Student: I am supposed to get the twist between two neighbouring C–H bonds of 3-methylcyclohexanone out of two infrared bands and their circular dichroism. I don't see how a few intensities can contain an angle.

Lecturer: They contain it through a model, so we fix the data first and the model second. Take the molecule with deuterium in all positions but two: one hydrogen stays on ring carbon 2 and one on ring carbon 3, which gives two C–H stretching bands. The sample is one stereoisomer in one conformation, randomly oriented. The following values are made for the exercise. The label + marks the band of higher wavenumber, D is the dipole strength and R the rotational strength.

Band + at 2945 cm⁻¹: D₊ = 0.00252 debye², R₊ = −6.6 × 10⁻⁸ debye²
Band − at 2915 cm⁻¹: D₋ = 0.00158 debye², R₋ = 6.0 × 10⁻⁸ debye²

Each D has the standard error σ_D = 5 × 10⁻⁵ debye² and each R has σ_R = 5 × 10⁻⁹ debye². These four errors are independent, and we treat the wavenumbers as free of error. The angular frequency ω is 2πc times the wavenumber.

Student: Both strengths in debye²? One of them contains a magnetic moment.

Lecturer: I use SI units but divide the magnetic moment by c, which gives it the unit of an electric dipole. For the fundamental 0 → 1 of mode i,

D_i = |⟨0|μ_el|1⟩|²,  R_i = Im(⟨0|μ_el|1⟩·⟨1|μ_mag|0⟩).  (1)

A positive R means that left circularly polarised light is absorbed more strongly than right. The model has two premises. The vibrations are harmonic, and each atom A carries a fixed partial charge q_A, which stands for its nucleus and electrons together and moves with it. With positions r_A and velocities v_A,

μ_el = Σ_A q_A r_A,  μ_mag = (1/(2c)) Σ_A q_A r_A × v_A.

Student: Electrons could also flow from atom to atom during a vibration.

Lecturer: The second premise excludes that, so what we infer will be parameters of this model and no more. Write r_A = X_A + Σ_i S_Ai Q_i, where X_A is the equilibrium position and Q_i a normal coordinate. The displacement vectors are normalised with the masses, Σ_A m_A S_Ai·S_Aj = δ_ij, so that dQ_i/dt is the momentum conjugate to Q_i. The harmonic oscillator has

⟨0|Q_i|1⟩ = √(ħ/(2ω_i)),  ⟨1|dQ_i/dt|0⟩ = i√(ħω_i/2),

where the factor i in front is the imaginary unit. The part of μ_mag that is bilinear in displacements and velocities changes the number of quanta by an even number and drops out of a fundamental. What remains is

⟨0|μ_el|1⟩ = √(ħ/(2ω_i)) Σ_A q_A S_Ai,
⟨1|μ_mag|0⟩ = (i/(2c)) √(ħω_i/2) Σ_B q_B X_B × S_Bi.  (2)

Student: I learned this with atomic polar and axial tensors. Where have they gone?

Lecturer: They are in (2). With Greek letters for Cartesian components, define them by

⟨0|μ_el,β|1⟩ = √(ħ/(2ω_i)) Σ_A,α P^A_αβ S_Aiα,
⟨0|μ_mag,β|1⟩ = −√(2ħ³ω_i) Σ_A,α M^A_αβ S_Aiα.

Comparison with the first line of (2) and the complex conjugate of the second gives P^A_αβ = q_A δ_αβ and M^A_αβ = (i q_A/(4ħc)) Σ_γ ε_αβγ X_Aγ, with ε the Levi-Civita symbol. Now put (2) into (1). The dipole strength is

D_i = (ħ/(2ω_i)) |Σ_A q_A S_Ai|².  (3)

The rotational strength is ħ/(4c) times the double sum of q_A q_B S_Ai·(X_B × S_Bi). Each triple product equals −X_B·(S_Ai × S_Bi), so the terms with A = B vanish. Adding the terms (A, B) and (B, A) gives

R_i = (ħ/(4c)) Σ_(A<B) q_A q_B (X_A − X_B)·(S_Ai × S_Bi).  (4)

Student: I have two objections. The magnetic moment in (2) depends on where I put the origin. And the frequency has vanished from (4), although faster charges make a larger magnetic moment.

Lecturer: Moving the origin adds to the magnetic transition moment a vector perpendicular to Σ_A q_A S_Ai, and the scalar product in (1) discards it. You see the result in (4), which contains differences of positions. As for the frequency, the velocity matrix element grows as √ω_i and the displacement matrix element falls as 1/√ω_i, so their product is independent of it. Multiply all force constants by four: the S_Ai stay the same, every frequency doubles, every D_i is halved and every R_i is unchanged. Ratios of force constants still enter, through the S_Ai.

Student: Then I need the normal modes, and I have no force field.

Lecturer: We infer a small one along with the angle. Label the two C–H bonds 2 and 3 after their carbons, call their extensions x₂ and x₃, and assume the potential energy

V = ½k₂x₂² + ½k₃x₃² + k₂₃x₂x₃,  (5)

with all other force constants set to zero. Put carbon 2 at the origin and carbon 3 at distance d along +z. The unit vectors from carbon to hydrogen are

u₂ = (sin θ, 0, cos θ),  u₃ = (sin θ cos φ, sin θ sin φ, −cos θ).

Here θ is the H–C–C angle at both carbons and φ is the dihedral angle H–C–C–H. It is positive when, seen from carbon 2 towards carbon 3, the near bond turns clockwise to cover the far one. I assume d = 1.5 Å and θ = 110°, and the same charges q_H and q_C in both bonds. The masses are m_H = 1.008 amu and m_C = 12 amu. The charges, φ and the three force constants are unknown.

Student: With four moving atoms, (4) has six terms.

Lecturer: They collapse into one. The forces from (5) act along the bonds, and the bonds share no atom, so each stretches like a diatomic molecule about its own centre of mass, with reduced mass m_r = m_H m_C/(m_H + m_C). In a normal mode x_j = a_j Q/√m_r for j = 2, 3, where (a₂, a₃) is a unit eigenvector of the force-constant matrix with eigenvalue m_r ω². Write it as (cos χ, sin χ) for the + mode and (−sin χ, cos χ) for the − mode, and define the mixing parameter w = sin 2χ. Then a₂a₃ = ±w/2. Rebuilding the matrix from its eigenvectors gives

k₂ + k₃ = m_r(ω₊² + ω₋²),
k₂ − k₃ = m_r(ω₊² − ω₋²) cos 2χ,
k₂₃ = m_r(ω₊² − ω₋²) w/2.  (6)

In bond j the hydrogen has S = a_j(√m_r/m_H)u_j and the carbon has S = −a_j(√m_r/m_C)u_j. Together they contribute q a_j u_j/√m_r to the sum in (3), with the effective charge

q = m_r(q_H/m_H − q_C/m_C).

In (4) the two pairs within a bond vanish, because their displacements are parallel. In the other four you may slide each hydrogen along its bond onto its carbon, because u₂ and u₃ are both perpendicular to u₂ × u₃. All four then have the same separation vector, of length d along −z. Abbreviate s = sin²θ and t = cos²θ. The z component of u₂ × u₃ is s sin φ, and u₂·u₃ is κ = s cos φ − t. Therefore

D± = (ħq²/(2m_r ω±)) (1 ± wκ),  (7)
R± = ∓(ħq²d/(8c m_r)) w s sin φ.  (8)

There is your angle. The dipole strengths carry its cosine and the rotational strengths its sine.

Student: Equation (8) says that R₊ and R₋ are equal and opposite. The data aren't, so the model has failed already.

Lecturer: Compare the discrepancy with its error. The sum R₊ + R₋ is −6 × 10⁻⁹ debye², and its standard error is √2 σ_R = 7.1 × 10⁻⁹ debye². The sum lies within one standard error of zero, so the model passes this test. We keep one amplitude ρ, chosen to minimise (R₊ + ρ)² + (R₋ − ρ)²:

ρ = (R₋ − R₊)/2 = 6.3 × 10⁻⁸ debye²,  σ_ρ = σ_R/√2.

That leaves five data, namely two frequencies, two dipole strengths and ρ, for the five unknowns q, φ, k₂, k₃ and k₂₃.

Student: But q, w and φ are multiplied together in every intensity.

Lecturer: Form the sum T = ω₊D₊ + ω₋D₋ and the difference N = ω₊D₊ − ω₋D₋. By (7), T = ħq²/m_r, free of both mixing and geometry. Hence

|q| = √(m_r T/ħ) = 0.120 e,  (9)

with e the elementary charge. The sign of q is lost, since (7) and (8) contain its square. The data cannot separate q_H from q_C either; if you add the premise that each bond is neutral, q_C = −q_H, then q = q_H. Dividing by T removes the charge from the other two combinations:

ξ = N/T = w(s cos φ − t),
η = 8cρ/(dT) = w s sin φ.  (10)

The data give ξ = 0.234 and η = 0.445. To eliminate φ, note that (ξ + wt)² + η² = w²s². Since s + t = 1, we have s² − t² = s − t, and so

(s − t)w² − 2ξtw − (ξ² + η²) = 0,
w = [ξt ± √(ξ²t² + (s − t)(ξ² + η²))]/(s − t).  (11)

For each root, cos φ = (ξ/w + t)/s and sin φ = η/(ws) fix the angle, and (6) gives the coupling.

Student: For each root? I expected one answer.

Lecturer: Our θ makes s larger than t, so the product of the roots is negative and there is one of each sign. A root is admissible if |w| ≤ 1, and here both are:

Solution I: w = 0.61, φ = 55.5°, k₂₃ = 2.9 N/m
Solution II: w = -0.54, φ = -111.0°, k₂₃ = −2.6 N/m

Student: Those twist in opposite senses! Circular dichroism is supposed to tell me the handedness.

Lecturer: It distinguishes a structure from its mirror image. Reflection turns φ into −φ and leaves the force constants alone, so it preserves (7) and reverses both signs in (8). But the sign of ρ is the sign of w sin φ, and by (6) the sign of w is that of k₂₃. To read off the sense of twist you must know whether the in-phase or the out-of-phase stretch lies higher. Solutions I and II are different structures with different force fields, and they give the same two frequencies and the same four strengths. Smaller error bars would not separate them.

You can see the ambiguity as two curves that cross twice. They show the 1/w that each of the equations (10) demands at a trial angle φ, namely (s cos φ − t)/ξ from the dipole strengths and (s sin φ)/η from the rotational strengths, with ξ = 0.234, η = 0.445 and θ = 110° held fixed. They agree at φ = 55.5°, where w is positive, and again at φ = -111.0°, where it is negative.

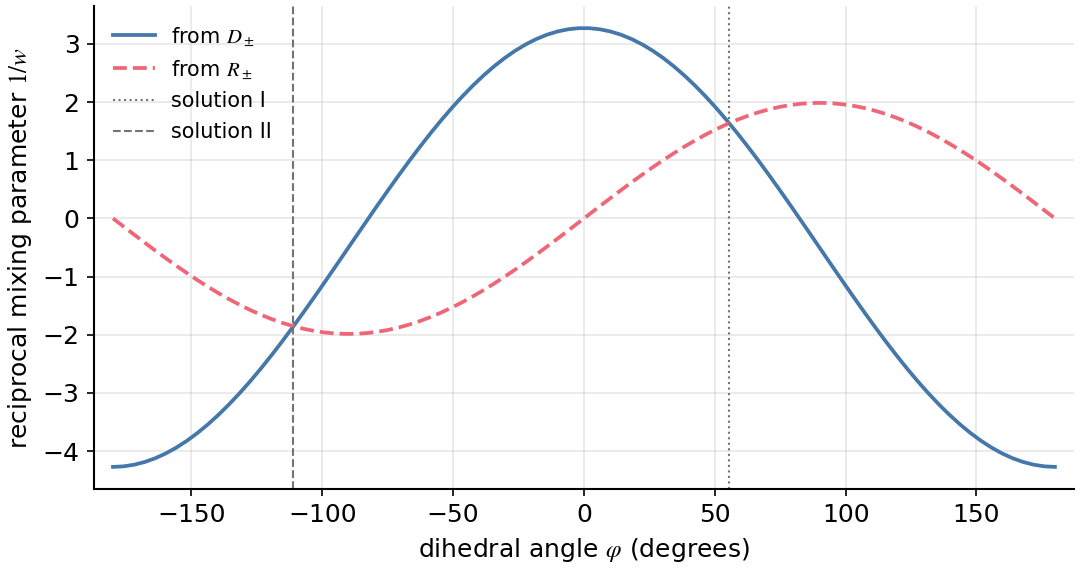

We need one more premise, either the sign of k₂₃ or a range for φ. I assume that the two hydrogens are gauche, in the sense |φ| < π/2. That selects solution I and makes the positive coupling a result. Equation (6) then gives 474.2 N/m and 466.5 N/m for the two bond force constants. It doesn't say which bond is the stiffer, because replacing χ by π/2 − χ exchanges k₂ and k₃ and preserves w.

Student: Five unknowns from five numbers leaves nothing over to check them. Why should I trust the digits?

Lecturer: Trust them as far as the propagated errors allow. We work to first order in small changes δ of the data and add independent contributions in quadrature. From their definitions, T and N have the same standard error,

σ_T = σ_N = σ_D √(ω₊² + ω₋²).

Equation (9) gives δq/q = δT/(2T), so the relative error of the charge is 0.86 %. For the angle, divide the two equations (10), which removes both w and T:

8cρ/(Nd) = s sin φ/(s cos φ − t).

Take the logarithmic differential. On the right, the coefficient of δφ is cot φ + s sin φ/κ = E/(κ sin φ), where E = s − t cos φ is positive because s exceeds t. With t = 1 − s, the coefficient of δs is −1/(sκ), and δs = 2s cot θ δθ. Solving for δφ gives

δφ = G(δρ/ρ − δN/N − δd/d) + (2 cot θ sin φ/E) δθ,
G = κ sin φ/E.  (12)

Angles in these formulas are in radians. Hold d and θ fixed for now. Since ρ and N come from different data, their errors are independent, and

σ_φ = |G| √((σ_ρ/ρ)² + (σ_N/N)²).  (13)

For solution I, G = 0.387 and σ_φ = 2.0°.

Student: Most of that must come from the circular dichroism. Each R is uncertain by about 8 %, while the dipole strengths are good to 2.0 % and 3.2 %.

Lecturer: The angle depends on the difference N, which is smaller than either of the terms it is made from and collects the errors of both. Its relative error is 7.4 %, while averaging the two rotational strengths brings that of ρ down to 5.6 %. The absorption data therefore contribute 1.6° to σ_φ, and the circular dichroism contributes less, 1.2°.

Student: Then something is wrong with (13). When the bonds are perpendicular, κ is zero, so G is zero and the angle has no error at all.

Lecturer: N vanishes there too. Substitute N = Twκ and ρ = Td w s sin φ/(8c) from (10), and (13) becomes

σ_φ = √((8cκσ_ρ/(sd))² + (σ_N sin φ)²)/(|w|ET),  (14)

which is finite and nonzero at κ = 0. This form also shows what does destroy the information: at fixed geometry, charge and data errors, σ_φ grows as 1/|w|. At w = 0 each mode is confined to one bond, both rotational strengths vanish, and φ drops out of (7).

Student: Couldn't I have saved all this by taking the two bonds as equivalent?

Lecturer: Equal force constants with nonzero coupling mean |w| = 1, and we can test that once we have the error of w. At fixed d and θ, the right-hand sides of (10) give

δξ = κ δw − w s sin φ δφ,
δη = s sin φ δw + w s cos φ δφ.

Multiply the first by cos φ and the second by sin φ and add. The terms in δφ cancel, leaving E δw = cos φ δξ + sin φ δη. In terms of the data, δξ = (δN − ξ δT)/T and δη = η(δρ/ρ − δT/T). With ξ cos φ + η sin φ = wE, we get

δw = (cos φ/E) δN/T − w δT/T + (η sin φ/E) δρ/ρ.

Student: And now I add three squares.

Lecturer: First go back to independent quantities, because N and T are built from the same two dipole strengths. Insert δN = ω₊δD₊ − ω₋δD₋ and δT = ω₊δD₊ + ω₋δD₋, collect the terms and then square:

σ_w² = (σ_D/T)² [ω₊²(cos φ/E − w)² + ω₋²(cos φ/E + w)²] + (η sin φ σ_ρ/(Eρ))².  (15)

This gives σ_w = 0.030 for solution I and 0.028 for solution II. In both, |w| falls short of 1 by more than ten standard errors, so within this model the data reject equivalent bonds. By (6), k₂₃ has the same relative error as w.

Student: All that is random error. Suppose my concentration is wrong, or your assumed geometry.

Lecturer: A wrong concentration multiplies all four strengths by one factor. That factor cancels in ξ and η, so φ, w and the force constants are untouched, while |q| is multiplied by its square root. A calibration error in the circular dichroism alone does reach the angle: by (12), raising ρ by 10 % raises φ by 2.2°.

For the geometry, assume independent standard errors of 0.05 Å in d and 2° in θ. By (12), increasing d by that amount shifts φ by -0.7°, and increasing θ shifts it by -1.5°. Added in quadrature to (13), they raise the error of φ to 2.6°. Neither affects the charge, since (9) contains no geometry.

Student: So what may I write down?

Lecturer: First the premises: harmonic motion in the potential (5), fixed partial charges that are the same in both bonds, one randomly oriented conformer, the assumed d and θ, and a gauche pair of hydrogens. Then the parameters of that model, with the standard errors that come from the data:

|q| = (0.120 ± 0.001) e
w = 0.61 ± 0.03
k₂₃ = (2.94 ± 0.14) N/m
φ = +55.5° ± 2.0°

Without the gauche premise, the same data are fitted equally well by a negative coupling and φ = -111.0° ± 2.3°.